# Minimum dose of the surface pinning layer

A pinned photodiode stores electrons in an n region, which a grounded layer of holes separates from the oxide. The acceptors that supply these holes must also balance the positive oxide charge and the donors of the emptied n region. We find the acceptor dose at which the holes run out, express it through the pinning voltage, and bound the hole density at the interface itself.

## 1. Premises and conventions

The elementary charge is $q>0$, the absolute permittivity of the semiconductor is $\varepsilon$, and the thermal energy is $kT$. The electrostatic potential is $\psi$ and the field is $E=-d\psi/dx$. Doses and sheet densities are numbers per unit area of one sidewall.

**P1. Geometry.** A pixel of width $2L$ lies between two parallel, oxide-filled trenches. All quantities depend on one coordinate, the distance $x$ from a sidewall, with the interface at $x=0$. All pixels are in the same state, so the pixel centre $x=L$ and the centre of each trench are mirror planes.

**P2. Doping.** Donors of uniform density $N_d$ fill the pixel, including the boron layer. Boron acceptors of uniform density $N_a>N_d$ occupy $0<x<t$, with $t<L$. All dopants are ionised. The acceptor dose and the net acceptor density of the layer are

$$D=N_a t,\qquad N_p=N_a-N_d .$$

**P3. Oxide.** A fixed sheet of charge $Q_{ox}>0$ per area lies at $x=0$ and includes any charge in interface states. Write $N_{ox}=Q_{ox}/q$. The trench contains no other charge and no electrode.

**P4. Carriers.** Electrons and holes obey Boltzmann statistics. The holes are in equilibrium with a grounded contact outside the section considered. The electrons have a uniform quasi-Fermi potential $V$, set through a transfer gate outside the section; positive $V$ is reverse bias. With the intrinsic density $n_i$,

$$p=n_i\,e^{-q\psi/kT},\qquad n=n_i\,e^{q(\psi-V)/kT}. \tag{1}$$

**P5. Empty diode.** The photodiode is called empty when the electrons are absent from the space charge, $n=0$ in $0<x<L$.

Poisson's equation reads

$$\varepsilon\frac{dE}{dx}=\rho=
\begin{cases}
q\,(p-n-N_p), & 0<x<t,\\
q\,(p-n+N_d), & t<x<L.
\end{cases} \tag{2}$$

The field is odd about a mirror plane, so it vanishes at the pixel centre and at the trench centre. The oxide has no volume charge, so the field is zero throughout the trench. Gauss's law across the sheet at $x=0$ then gives the field on the semiconductor side. The boundary conditions are

$$\varepsilon E(0)=Q_{ox},\qquad E(L)=0. \tag{3}$$

## 2. Charge balance

Define the sheet densities of holes and electrons in the half pixel:

$$P=\int_0^L p\,dx,\qquad N_e=\int_0^L n\,dx .$$

Integrate (2) from $0$ to $L$ and insert (3):

$$-Q_{ox}=q\left[P-N_e-N_p t+N_d(L-t)\right].$$

Since $N_p t=D-N_d t$, the donors inside the layer combine with those outside it to give $N_dL$:

$$P=D-N_dL-N_{ox}+N_e . \tag{4}$$

At fixed dose, each electron removed from the diode takes one hole out of the half pixel. The empty diode is therefore the state with the fewest holes. Setting $N_e=0$,

$$P=D-D_{\min},\qquad D_{\min}=N_dL+N_{ox}. \tag{5}$$

Two cases follow.

- For $D>D_{\min}$ the empty diode retains $D-D_{\min}$ holes per area.
- For $D<D_{\min}$, equation (4) with $P\ge0$ requires $N_e\ge D_{\min}-D>0$. The diode cannot be emptied under P1–P3, because the acceptors are too few to balance the fixed positive charge.

Equation (5) used Gauss's law and the symmetry, with no assumption on how the holes are distributed. It gives the threshold in terms of the width $L$. To replace $L$ by a voltage we need the potential profile.

## 3. Potential profile and pinning voltage

**P6. Depletion approximation** (Sections 3 and 4). Each zone is either neutral and field-free or free of mobile carriers, with abrupt boundaries between zones.

Take $D\ge D_{\min}$ and begin with a partly filled diode. The oxide charge repels holes and depletes the boron layer from the left, up to $x=a$. The junction depletes it from the right, down to $x=b$. The n region is depleted up to $x=c$ and holds its electrons in the neutral core $c<x<L$.

In each depleted zone, integrate (2) starting from the neutral edge, where $E=0$:

| Zone | Range | $\rho$ | $\varepsilon E$ |
|---|---|---|---|
| Surface depletion | $0<x<a$ | $-qN_p$ | $qN_p(a-x)$ |
| Neutral hole layer | $a<x<b$ | $0$ | $0$ |
| Junction, p side | $b<x<t$ | $-qN_p$ | $-qN_p(x-b)$ |
| Junction, n side | $t<x<c$ | $qN_d$ | $-qN_d(c-x)$ |
| Neutral electron core | $c<x<L$ | $0$ | $0$ |

The first condition in (3) fixes $a$. Continuity of $E$ at $x=t$ fixes $b$:

$$a=\frac{N_{ox}}{N_p},\qquad t-b=\frac{N_d}{N_p}\,(c-t). \tag{6}$$

Between $b$ and $c$ the graph of $-E$ is a triangle of height $qN_d(c-t)/\varepsilon$ and base $c-b$. Its area is the potential rise:

$$\psi(c)-\psi(b)=\frac{qN_d}{2\varepsilon}\,(c-t)(c-b). \tag{7}$$

The same rise follows from the carrier densities. In the neutral hole layer $p=N_p$, and in the core $n=N_d$. By (1),

$$\psi(b)=-\frac{kT}{q}\ln\frac{N_p}{n_i},\qquad \psi(c)=V+\frac{kT}{q}\ln\frac{N_d}{n_i}.$$

Subtracting,

$$\psi(c)-\psi(b)=V+V_{bi},\qquad V_{bi}=\frac{kT}{q}\ln\frac{N_pN_d}{n_i^2}. \tag{8}$$

From (6), the base of the triangle is

$$c-b=(c-t)\left(1+\frac{N_d}{N_p}\right)=(c-t)\,\frac{N_a}{N_p}.$$

Equations (7) and (8) then make $V+V_{bi}$ proportional to $(c-t)^2$. Raising $V$ moves $c$ towards the pixel centre and shrinks the core.

**Definition.** The pinning voltage $V_{pin}$ is the value of $V$ at which the core vanishes, $c=L$. At this voltage the diode is empty in the sense of P5.

Put $c=L$ in (7) and (8):

$$V_{pin}+V_{bi}=\frac{qN_d}{2\varepsilon}(L-t)(L-b)=\frac{qN_d(L-t)^2}{2\varepsilon}\,\frac{N_a}{N_p}. \tag{9}$$

The sum $V_{pin}+V_{bi}$ is the electrostatic potential of the pixel centre relative to the neutral hole layer.

With $c=L$, equation (6) gives the hole content of the neutral layer:

$$N_p(b-a)=N_pt-N_d(L-t)-N_{ox}=D-D_{\min}. \tag{10}$$

This agrees with (5). At $D=D_{\min}$ the two depletion edges meet, $a=b$, and the neutral hole layer disappears.

Neither $V_{bi}$ nor (9) contains $Q_{ox}$. While the neutral layer exists, a change of oxide charge moves the edge $a$ and leaves $V_{pin}$ unchanged. By (10) this holds for

$$Q_{ox}<q\,(D-N_dL). \tag{11}$$

## 4. The threshold in terms of the pinning voltage

Define the sheet density

$$S=\sqrt{\frac{2\varepsilon N_d\,(V_{pin}+V_{bi})}{q}} .$$

Insert the two forms of (9):

$$S=N_d\sqrt{(L-t)(L-b)}=N_d(L-t)\sqrt{\frac{N_a}{N_p}}. \tag{12}$$

The second form gives $N_d(L-t)=S\sqrt{1-N_d/N_a}$. Split the donor term of (5) as $N_dL=N_d(L-t)+N_dt$ and substitute:

$$D_{\min}=S\sqrt{1-\frac{N_d}{N_a}}+N_dt+\frac{Q_{ox}}{q}. \tag{13}$$

The three terms balance, in order, the donors of the depleted n region, the donors inside the boron layer, and the oxide charge. Both $S$ and $N_a$ refer to the diode considered, at any dose $D\ge D_{\min}$; by (12) their combination in (13) is independent of that dose.

The first form of (12) bounds the effect of the layer thickness. Since $0<a\le b<t$, we have $L-t<L-b<L$, and so

$$N_d(L-t)<S<N_dL .$$

Add $N_{ox}$ throughout, use (5), and rearrange:

$$S+N_{ox}<D_{\min}<S+N_{ox}+N_dt. \tag{14}$$

The gap between $D_{\min}$ and $S+N_{ox}$ is thus less than $N_dt$. Because $D_{\min}>N_dL$, the gap is less than the fraction $t/L$ of $D_{\min}$.

**Result.** Under P1–P6, the empty photodiode keeps a layer of holes at the sidewall only if

$$\boxed{\,D>\sqrt{\frac{2\varepsilon N_d\,(V_{pin}+V_{bi})}{q}}+\frac{Q_{ox}}{q}\,} \tag{15}$$

For a thin layer, $t/L\to0$, the right-hand side is the minimum dose. At finite thickness the minimum dose is (13), which exceeds the right-hand side of (15) by less than $N_dt$.

Consequences for a thin layer:

- Each elementary charge in the oxide costs one acceptor, whatever the doping of the diode.
- At fixed $N_d$, the donor term grows as $\sqrt{V_{pin}+V_{bi}}$. The half width follows as $L=S/N_d$.
- At fixed $V_{pin}+V_{bi}$, the donor term grows as $\sqrt{N_d}$ and the half width falls as $1/\sqrt{N_d}$. Eliminating $N_d$ gives $S=2\varepsilon(V_{pin}+V_{bi})/(qL)$, so a narrower pixel of the same potential depth needs a larger dose.

## 5. Hole density at the interface

Equation (5) counts the holes of the whole half pixel. The oxide charge pushes them away from $x=0$, so their density at the interface, $p_s=p(0)$, needs a separate calculation. Drop P6 and keep the Boltzmann holes in (2). Take the diode empty and $D>D_{\min}$.

### Step 1. The peak lies inside the boron layer

For $t\le x<L$, integrate (2) back from the pixel centre:

$$-\varepsilon E(x)=q\int_x^L (N_d+p)\,dx'>qN_d(L-x). \tag{16}$$

Thus $\psi$ rises throughout the n region. At $x=0$ it falls, because $E(0)>0$. Its least value $\psi_m$ is therefore taken at a point $x_m$ with $0<x_m<t$, and by (1) the hole density has its greatest value $p_m$ there.

At this minimum $E=0$ and $d^2\psi/dx^2\ge0$. By (2), the second condition means $\rho\le0$, so

$$p_m\le N_p. \tag{17}$$

### Step 2. The barrier between peak and interface

Let $u=q(\psi-\psi_m)/kT\ge0$, so that $p=p_me^{-u}$. In the boron layer, (2) becomes

$$\frac{d^2u}{dx^2}=\frac{q^2}{\varepsilon kT}\left(N_p-p_me^{-u}\right).$$

Multiply by $du/dx$ and integrate from $x_m$, where $u$ and $du/dx$ vanish:

$$\frac12\left(\frac{du}{dx}\right)^2=\frac{q^2}{\varepsilon kT}\left[N_pu-p_m\left(1-e^{-u}\right)\right].$$

At the interface, (3) gives $du/dx=-q^2N_{ox}/(\varepsilon kT)$. With $u_s=u(0)$,

$$u_s-\frac{p_m}{N_p}\left(1-e^{-u_s}\right)=\gamma,\qquad \gamma\equiv\frac{q^2N_{ox}^2}{2\varepsilon kT\,N_p}. \tag{18}$$

By (17), the subtracted term lies between $0$ and $1$. Hence $\gamma<u_s<\gamma+1$, and with $p_s=p_me^{-u_s}$,

$$p_m\,e^{-\gamma-1}<p_s<p_m\,e^{-\gamma}. \tag{19}$$

### Step 3. A lower bound on the peak

The boron layer holds at most $p_mt$ holes per area. To bound the tail in the n region, integrate (16) from $t$ to $x$:

$$u(x)-u(t)>\frac{q^2N_d}{2\varepsilon kT}\,(x-t)(2L-t-x).$$

For $x\le L$ we have $2L-t-x\ge L-t$, and $u(t)\ge0$. Therefore

$$u(x)>\frac{x-t}{\lambda},\qquad \lambda\equiv\frac{2\varepsilon kT}{q^2N_d(L-t)}. \tag{20}$$

The tail then holds fewer than $p_m\int_t^\infty e^{-(x-t)/\lambda}dx=p_m\lambda$ holes per area. Adding the two parts gives $P<p_m(t+\lambda)$, and by (5),

$$p_m>\frac{D-D_{\min}}{t+\lambda}. \tag{21}$$

### Step 4. Bounds on the interface density

Insert (21) on the left of (19) and (17) on the right:

$$\frac{D-D_{\min}}{t+\lambda}\,e^{-\gamma-1}<p_s<N_p\,e^{-\gamma}. \tag{22}$$

Any excess over $D_{\min}$ guarantees a definite hole density at the interface. The oxide charge acts on this bound twice: linearly through $D_{\min}$, and exponentially through $\gamma$.

At fixed dose, $N_p=D/t-N_d$ falls as $t$ grows, and $\gamma$ rises. The upper bound in (22) therefore falls when the same dose is spread over a thicker layer.

By (18), the condition $\gamma\le1$ is equivalent to

$$D\ge D_\gamma\equiv N_dt+\frac{q^2N_{ox}^2\,t}{2\varepsilon kT}. \tag{23}$$

A dose above both $D_{\min}$ and $D_\gamma$ has $u_s<2$, so the interface density exceeds $e^{-2}$ times the peak density.

## 6. Illustration: a boron-doped trench sidewall

Take a pixel with half width $L$ = 500 nm and donor density $N_d$ = 10¹⁶ cm$^{-3}$, at $T$ = 300 K. The boron layer on the sidewall has thickness $t$ = 20 nm.

The material is a model with three assumed parameters: relative permittivity 12, intrinsic density $n_i$ = 10¹⁰ cm$^{-3}$, and oxide charge $N_{ox}$ = 10¹² cm$^{-2}$. All results below are those of this model.

**Threshold.** The donors contribute $N_dL$ = 5.00 × 10¹¹ cm$^{-2}$. By (5), the minimum dose is $D_{\min}$ = 1.50 × 10¹² cm$^{-2}$, which corresponds to a boron density $N_a$ = 7.50 × 10¹⁷ cm$^{-3}$. The oxide charge takes 67 % of this dose. By (6), the two depletion edges meet at 13.5 nm from the interface.

**Voltage form.** At this dose, (9) gives $V_{pin}+V_{bi}$ = 1.76 V. Equation (8) gives $V_{bi}$ = 0.826 V, so $V_{pin}$ = 0.935 V. Then $S$ = 4.83 × 10¹¹ cm$^{-2}$, and the right-hand side of (15) is 1.48 × 10¹² cm$^{-2}$.

This lies below $D_{\min}$ by 1.68 × 10¹⁰ cm$^{-2}$, within the bound $N_dt$ = 2.00 × 10¹⁰ cm$^{-2}$ of (14). The relative gap is 1.1 %, against the bound $t/L$ = 4.0 %.

**Above threshold.** Equation (20) gives $\lambda$ = 7.14 nm, and (23) gives $D_\gamma$ = 5.85 × 10¹² cm$^{-2}$. Compare a dose A between $D_{\min}$ and $D_\gamma$ with a dose B above both.

| Quantity | Equation | Dose A | Dose B |
|---|---|---|---|
| $D$ (cm$^{-2}$) | given | 2 × 10¹² | 8 × 10¹² |
| Holes in the empty diode, $P$ (cm$^{-2}$) | (5) | 5.00 × 10¹¹ | 6.50 × 10¹² |
| Neutral width $b-a$ (nm) | (10) | 5.05 | 16.3 |
| $V_{pin}$ (V) | (8), (9) | 0.922 | 0.872 |
| Limit on $N_{ox}$ (cm$^{-2}$) | (11) | 1.50 × 10¹² | 7.50 × 10¹² |
| $\gamma$ | (18) | 2.95 | 0.731 |
| Lower bound on $p_s$ (cm$^{-3}$) | (22) | 3.6 × 10¹⁵ | 4.2 × 10¹⁷ |
| Upper bound on $p_s$ (cm$^{-3}$) | (22) | 5.2 × 10¹⁶ | 1.9 × 10¹⁸ |

Both doses keep a hole layer when the diode is empty, and their pinning voltages differ by 0.049 V. The lower bound on $p_s$ at dose B is more than eight times the upper bound at dose A. Quadrupling the dose from A to B therefore raises the hole density at the sidewall more than eightfold.

Both bounds (22) on $p_s$ climb steeply with dose at first and more slowly beyond $D_\gamma$, where the upper bound comes within a factor $e$ of the net acceptor density $N_p$. The figure shows them at fixed $L$ = 500 nm, $t$ = 20 nm, $N_d$ = 10¹⁶ cm$^{-3}$, $N_{ox}$ = 10¹² cm$^{-2}$ and $T$ = 300 K. The curves start just above $D_{\min}$ = 1.50 × 10¹² cm$^{-2}$, the dose at which the lower bound vanishes.

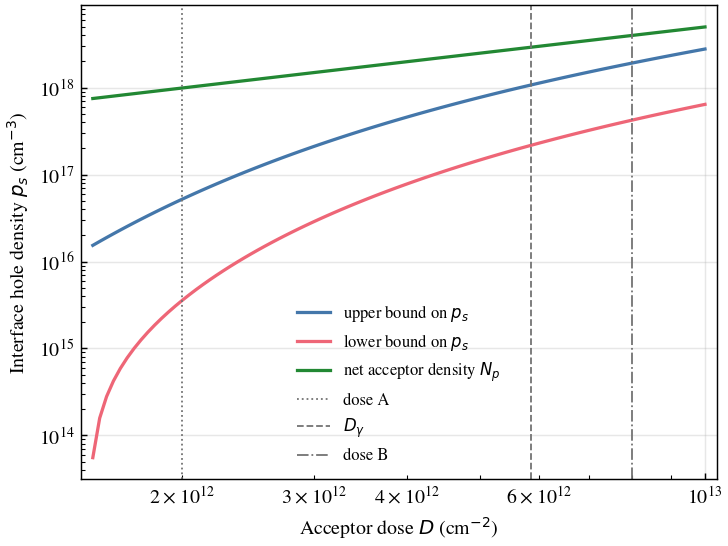

